# When the charge no longer measures the energy: weak mixing in a donor–acceptor contact

Let a process gas contain $\mathrm{SF_2}$ and water vapour. In the contact $\mathrm{SF_2\cdots OH_2}$, a filled oxygen lone pair $n$ faces the empty antibonding orbital $\sigma^*$ of an S–F bond. For weak mixing, the energy change $E$ and the number $q$ of electrons transferred obey

$$E=-q\,\Delta ,$$

where $\Delta$ is the gap between the two orbitals. This text drops the assumption of weak mixing and derives the first correction.

## The model and its conventions

Both orbitals are real and normalised. An effective one-electron operator $h$ has the elements

- $\langle n|h|n\rangle=e_n$ and $\langle\sigma^*|h|\sigma^*\rangle=e_n+\Delta$, with $\Delta>0$;
- $\langle n|h|\sigma^*\rangle=H$, with overlap $\langle n|\sigma^*\rangle=S$.

The phase of $\sigma^*$ is chosen so that $S>0$. The coupling that counts is

$$\beta=H-e_nS,$$

and it is taken as negative. Two premises complete the model: $h$ does not change when charge moves, and $e_n$ and $\Delta$ keep their values from the separated molecules. The two electrons occupy the lower mixed level $\varepsilon$, so $E=2(\varepsilon-e_n)$.

## Where the assumption enters

Write $x=\varepsilon-e_n$. The secular equation of the two overlapping orbitals is

$$-x(\Delta-x)=(\beta-xS)^2
\quad\Longrightarrow\quad
x=-\frac{(\beta-xS)^2}{\Delta-x}.$$

The unknown $x$ stands on both sides. **Weak mixing means setting $x=0$ on the right.** This gives

$$E\approx-\frac{2\beta^2}{\Delta}.$$

The charge needs a convention, because $\sigma^*$ overlaps the donor. Here $q$ is the population of the part of the acceptor that is orthogonal to $n$:

$$s'=\frac{\sigma^*-S\,n}{\sqrt{1-S^2}} .$$

To lowest order its amplitude in the occupied level is $-\beta/\Delta$. Two electrons therefore give $q\approx2\beta^2/\Delta^2$, and $E=-q\Delta$ follows.

## Dropping the assumption

In the orthonormal pair $n,s'$, with energies counted from $e_n$, the matrix of $h$ is

$$\begin{pmatrix}0&b\\ b&D\end{pmatrix},\qquad
b=\frac{\beta}{\sqrt{1-S^2}},\qquad
D=\frac{\Delta-2S\beta}{1-S^2}.$$

Its two levels are separated by $W=\sqrt{D^2+4b^2}$. The lower one lies at $(D-W)/2$, and the weight of $s'$ in it is $(1-D/W)/2$. With two electrons,

$$E=D-W,\qquad q=1-\frac{D}{W}=\frac{W-D}{W},$$

and hence, without any expansion,

$$\boxed{E=-q\,W}$$

The form of the law survives, but the gap in it changes. The factor between charge and energy is the separation of the *mixed* levels, not that of the separate molecules.

To compare the two gaps, define the positive mixing parameter $\lambda=-\beta/\Delta$. Inserting $D$ and $b$ gives

$$\frac{W}{\Delta}=\frac{\sqrt{1+4S\lambda+4\lambda^2}}{1-S^2}.$$

Now treat $S$ and $\lambda$ as small quantities of the same order. The first correction is

$$\frac{W}{\Delta}-1\approx S^2+2S\lambda+2\lambda^2=(S+\lambda)^2+\lambda^2 .$$

Expanding energy and charge separately shows how it arises:

$$E\approx-\frac{2\beta^2}{\Delta}\left(1-2S\lambda-\lambda^2\right),$$

$$q\approx2\lambda^2\left(1-S^2-4S\lambda-3\lambda^2\right).$$

Both fall below their weak-mixing values, and the charge falls by the larger fraction. An energy estimated as $-q\Delta$ from the true model charge is therefore too small in magnitude.

## Size in the contact

The following parameters are assumed for the model of $\mathrm{SF_2\cdots OH_2}$:

- lone-pair energy $e_n$: −12 eV
- gap $\Delta$: 12 eV
- overlap $S$: 0.1
- matrix element $H$: −2.2 eV

They give $\beta$ = −1 eV and $\lambda$ = 0.0833. All values below belong to this model.

| Quantity | Weak mixing | With first correction | Full two-orbital result |
|---|---:|---:|---:|
| Energy gained, $-E$ (meV) | 166.7 | 162.7 | 162.9 |
| Electrons transferred, $q$ | 0.0139 | 0.0130 | 0.0130 |
| $W/\Delta-1$ (%) | 0 | 4.06 | 4.05 |

Suppose the full charge is known and the energy is read from it. The product $q\Delta$ gives 156.5 meV, whereas $qW$ returns the full 162.9 meV.

## How the correction grows as the contact shortens

Let the overlap follow $S\propto e^{-\kappa R}$ with the contact distance $R$, let $\beta$ be proportional to $S$, and keep $\Delta$ fixed. Then $\lambda$ is also proportional to $S$. The weak-mixing energy and charge both scale as $e^{-2\kappa R}$, and so does the first *relative* correction. Shortening the contact by $d$ multiplies that correction by $e^{2\kappa d}$.

The energy read from the full charge as $q\Delta$ falls further below the full result $qW$ as the contact shortens, while the weak-mixing energy $2\beta^2/\Delta$ rises further above it. The three energies are plotted against $d$ for a fixed $\Delta$ of 12 eV and an assumed $\kappa$ of 1.5 Å⁻¹, starting from $S$ = 0.1 and $\lambda$ = 0.0833 at $d=0$.

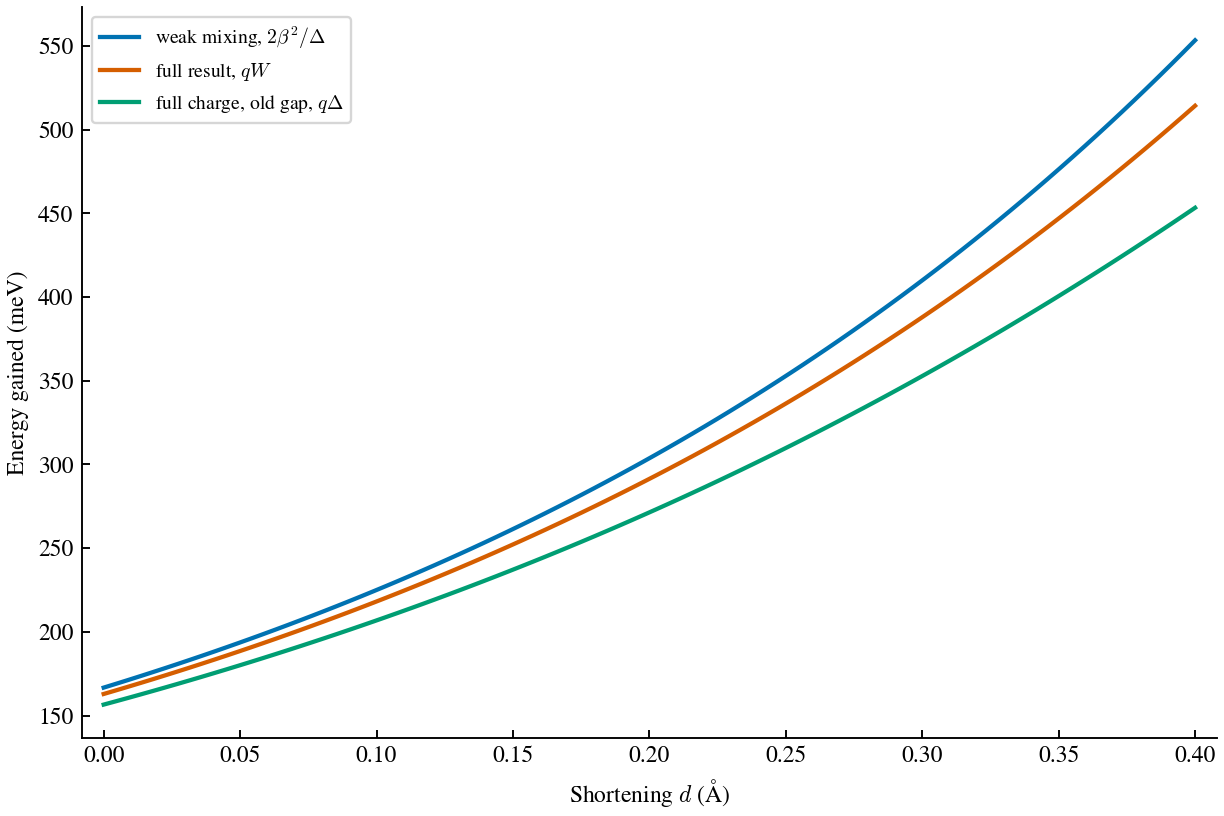

With an assumed $\kappa$ of 1.5 Å⁻¹:

| Shortening $d$ (Å) | Overlap $S$ | First correction to $W/\Delta$ (%) | Full $W/\Delta-1$ (%) |
|---:|---:|---:|---:|
| 0 | 0.1 | 4.06 | 4.05 |
| 0.2 | 0.135 | 7.39 | 7.38 |
| 0.4 | 0.182 | 13.5 | 13.4 |

## The same assumption in the repulsion

Suppose the lone pair also meets a filled orbital of $\mathrm{SF_2}$ with the same energy $e$. In this paragraph $S$ and $H$ denote the overlap and matrix element of that filled pair. The mixed levels are $(e+H)/(1+S)$ and $(e-H)/(1-S)$. Filling both with two electrons changes the energy by

$$E_{\mathrm{rep}}=-\frac{4S(H-eS)}{1-S^2},$$

which is positive for $S>0$ and $H-eS<0$. No weak-mixing step was needed. The assumption enters when the denominator is replaced by 1 to obtain pure $S^2$ scaling, with $H-eS$ proportional to $S$. The first relative correction is then $S^2$. For an assumed filled-pair overlap equal to the donor–acceptor overlap in the list of assumed parameters, it is 1 %.

## Keep the charge convention fixed

The correction above applies to the population of $s'$. A Mulliken population instead assigns half of the overlap density to each orbital. To lowest order the occupied level is $n+\lambda\sigma^*$, so the Mulliken transfer is

$$q_{\mathrm M}\approx2\lambda^2+2S\lambda=q\left(1+\frac{S}{\lambda}\right).$$

In the model this lowest-order value is 0.0306, against 0.0139 for $q$. When $S$ and $\lambda$ shrink in proportion, the factor $1+S/\lambda$ stays constant. Weaker mixing therefore does not remove this difference. To use $E=-qW$, take $q$ as the population of the orthogonalised acceptor and $W$ as the separation of the mixed levels.